Hydrogen-limited growth of silicon: finding the ceiling from disilane data

The hydrogen that a silane brings to a silicon surface must leave again if growth is to continue. This sets a ceiling on the growth rate. Below, the ceiling is derived for any silane SiₙH₂ₙ₊₂, and then two kinetic parameters are inferred from growth rates of a model Si(100) surface under disilane, Si₂H₆, at 500 °C.

1. Premises and conventions

• Growth is steady. Every silicon atom that reacts with the surface stays in the film.
• All hydrogen of the reacted molecules stays on the surface until it leaves as H₂. None is buried in the film and none leaves in another molecule.
• The surface has Nₛ silicon sites per area, and each holds at most one hydrogen atom. The hydrogen coverage θ is the occupied fraction, so 0 ≤ θ ≤ 1. Growth leaves Nₛ unchanged.
• Desorption is of first order. The rate constant k counts hydrogen atoms: without supply, dθ/dt = −kθ. The surface thus loses kNₛθ hydrogen atoms, or kNₛθ/2 molecules of H₂, per area and time.

R is the number of silicon atoms added per area and time, and G = R/Nₛ is the same rate in monolayers per second (ML/s), one monolayer being Nₛ atoms per area.

2. The ceiling

Each silicon atom from SiₙH₂ₙ₊₂ arrives with (2n+2)/n hydrogen atoms. In steady growth the hydrogen supply equals the hydrogen loss:

R (2n+2)/n = kNₛθ

R = kNₛθ n/(2n+2)

Since θ cannot exceed 1,

R ≤ kNₛ n/(2n+2).

In monolayers per second the ceiling is C = kn/(2n+2). It contains no pressure, and its derivation uses no law of adsorption. Pressure acts on R through θ.

At the same k and Nₛ, the ceiling relative to that of silane (n = 1) is

[n/(2n+2)] / (1/4) = 2n/(n+1) = 2 − 2/(n+1).

precursor | ceiling C | ratio to silane
SiH₄ | k/4 | 1
Si₂H₆ | k/3 | 4/3
Si₃H₈ | 3k/8 | 3/2
n → ∞ | k/2 | 2

The ratio rises with n and stays below 2 for every finite n.

3. How the rate approaches the ceiling

One more premise is needed to describe rates below the ceiling. A molecule can react only if it strikes two free neighbouring sites, and then reacts with a fixed probability. The occupied sites are distributed at random, so that two given neighbours are both free with probability (1−θ)². Let s be the reaction probability on a hydrogen-free surface and F the number of molecules striking unit area per time. Then

R = n s F (1−θ)².

For an ideal gas of molecular mass m, pressure p and temperature T_g with Maxwellian velocities,

F = p/√(2πm k_B T_g).

F is proportional to p, so we write n s F/Nₛ = Bp. The constant B is the growth rate per pressure that a hydrogen-free surface would have. Section 2 gives θ = G/C, hence

G = Bp (1 − G/C)².

Dividing by p and taking the positive root gives a straight line:

√(G/p) = √B (1 − G/C).

Plotted against G, the quantity y = √(G/p) has the intercept √B at G = 0 and reaches zero at G = C.

To predict a rate from known B and C, set x = Bp/C. Then θ = x(1−θ)², a quadratic equation whose root between 0 and 1 is

θ = 1 − 2/(1 + √(1+4x)).

4. The data and the task

The following readings were made for this exercise and rounded as data are. The surface is at 500 °C and the disilane gas at 300 K.

reading | p (Pa) | G (ML/s)
1 | 0.0001 | 0.0200
2 | 0.0003 | 0.0293
3 | 0.001 | 0.0373
4 | 0.003 | 0.0420
5 | 0.01 | 0.0457

Each G has an independent standard error of 0.0003 ML/s. The pressure gauge has an unknown scale factor, common to all readings, with a relative standard error of 10 %. The molecular mass is 62.2 amu. The site density is assumed to be Nₛ = 6.8 × 10¹⁴ cm⁻².

Task: infer k and s with their errors. Use readings 1 and 5 for the inference and keep readings 2 to 4 as a check.

5. Solution

Step 1: the ceiling. The line through the two chosen points gives

y₁/y₅ = (C − G₁)/(C − G₅)

C = (y₁G₅ − y₅G₁)/(y₁ − y₅) = G₅ + y₅(G₅ − G₁)/(y₁ − y₅).

The second form shows that C lies above the highest reading, because G₅ > G₁ and y₁ > y₅. With y₁ = 14.1 and y₅ = 2.14, both in (ML/s)^½ Pa^−½,

C = 0.0503 ML/s.

Step 2: the desorption constant. For disilane C = k/3, so

k = 3C = 0.151 s⁻¹.

Step 3: the reaction probability. The intercept gives

B = (G₁/p₁)/(1 − G₁/C)² = 552 ML/(s Pa).

With n = 2, the definition of B becomes

s = B Nₛ √(2πm k_B T_g)/2 = 0.0972.

This value of s belongs to the model with the assumed Nₛ. The value of k does not depend on Nₛ, because the rates were given in monolayers.

Step 4: the check. The formula for θ(x) predicts the readings that were left out:

reading | predicted G (ML/s) | given G (ML/s)
2 | 0.0292 | 0.0293
3 | 0.0372 | 0.0373
4 | 0.0422 | 0.0420

Each difference is smaller than the standard error of one reading.

Step 4 is drawn here as growth rate against disilane pressure, with B = 552 ML/(s Pa) and C = 0.0503 ML/s held fixed, for the surface at 500 °C and the gas at 300 K. The curve is set by readings 1 and 5 alone, yet readings 2 to 4 lie close to it. Beyond the last reading it still rises, ever more slowly, towards the ceiling.

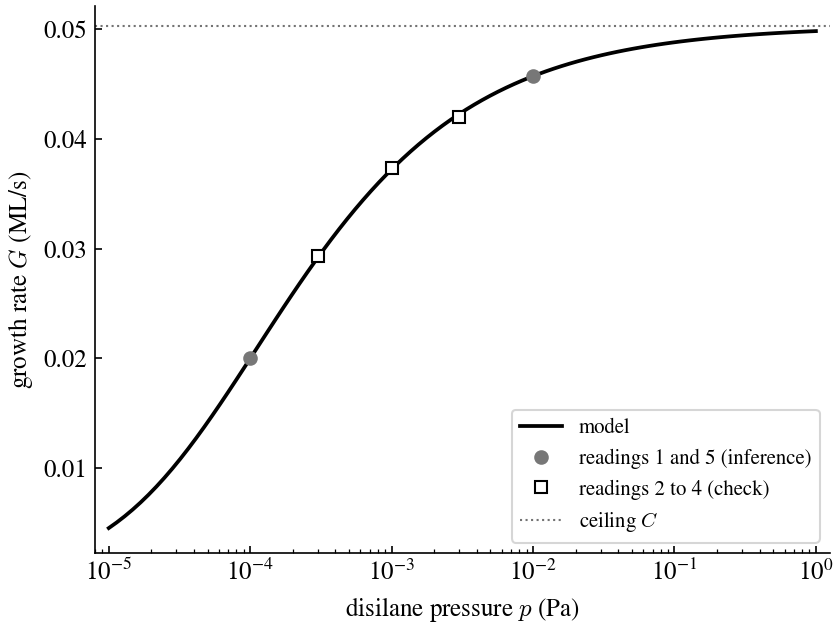

6. How errors in the data carry through

Take the logarithm of the straight-line law:

½ ln(G/p) = ½ ln B + ln(1 − G/C).

For each reading let e = δG/G and z = δp/p be the relative errors, and let g = θ/(1−θ), the ratio of occupied to free sites. To first order in the errors,

½(e − z) = ½ δB/B − g(e − δC/C),

or, after multiplying by 2 and collecting terms,

(1+2g)e − z = δB/B + 2g δC/C.

Readings 1 and 5 supply two such equations. Their difference gives δC/C, which equals δk/k because k = 3C:

δk/k = [(1+2g₅)e₅ − (1+2g₁)e₁ − (z₅ − z₁)] / [2(g₅ − g₁)].

Eliminating δC/C instead gives δB/B, which equals δs/s at fixed Nₛ, m and T_g:

δs/s = [g₅(1+2g₁)e₁ − g₁(1+2g₅)e₅ − g₅z₁ + g₁z₅] / (g₅ − g₁).

Here the coverages are θ₁ = 0.398 and θ₅ = 0.909, so g₁ = 0.661 and g₅ = 9.99. Without pressure errors,

δk/k = 1.12 e₅ − 0.124 e₁
δs/s = 2.49 e₁ − 1.49 e₅.

Independent errors add in squares. The rate errors contribute 0.76 % to k and 3.9 % to s. The larger part comes from reading 5 for k and from reading 1 for s.

A common gauge error has z₁ = z₅ = z. It cancels in δk/k and gives δs/s = −z. The ceiling and k can therefore be found with a gauge whose scale is wrong, provided that it is wrong by the same factor at both pressures. The reaction probability takes the full gauge error. Adding this in squares to the rate contribution gives a relative error of 11 % for s.

A common scale error of the growth rates has e₁ = e₅ = e. Both formulas then reduce to δk/k = δs/s = e, so this error passes unchanged into both parameters. Nothing in the straight-line plot reveals it, since scaling G, B and C by one factor leaves the law satisfied.

The result, with the stated standard errors, is

k = 0.151 ± 0.001 s⁻¹
s = 0.0972 ± 0.01.

7. What follows from the result

Do not read the ceiling off the last data point. Setting C = G₅ would make k too small by the fraction 1 − θ₅ = 9.1 %, which is more than five times the standard error of k found above.

The approach to the ceiling is slow. From θ = x(1−θ)² it follows that 1 − θ = √(θ/x), so near saturation the missing fraction falls as p^−½. To reach the fraction q of the ceiling, the pressure must be

p = (C/B) q/(1−q)².

For q = 99 % the fitted model requires 0.903 Pa, which is 90 times the highest pressure in the table.

The same k fixes the silane ceiling at this surface temperature: k/4 = 0.0377 ML/s. Readings 4 and 5 lie above it. Under the premises of section 1, no pressure of silane could produce those two rates on this surface.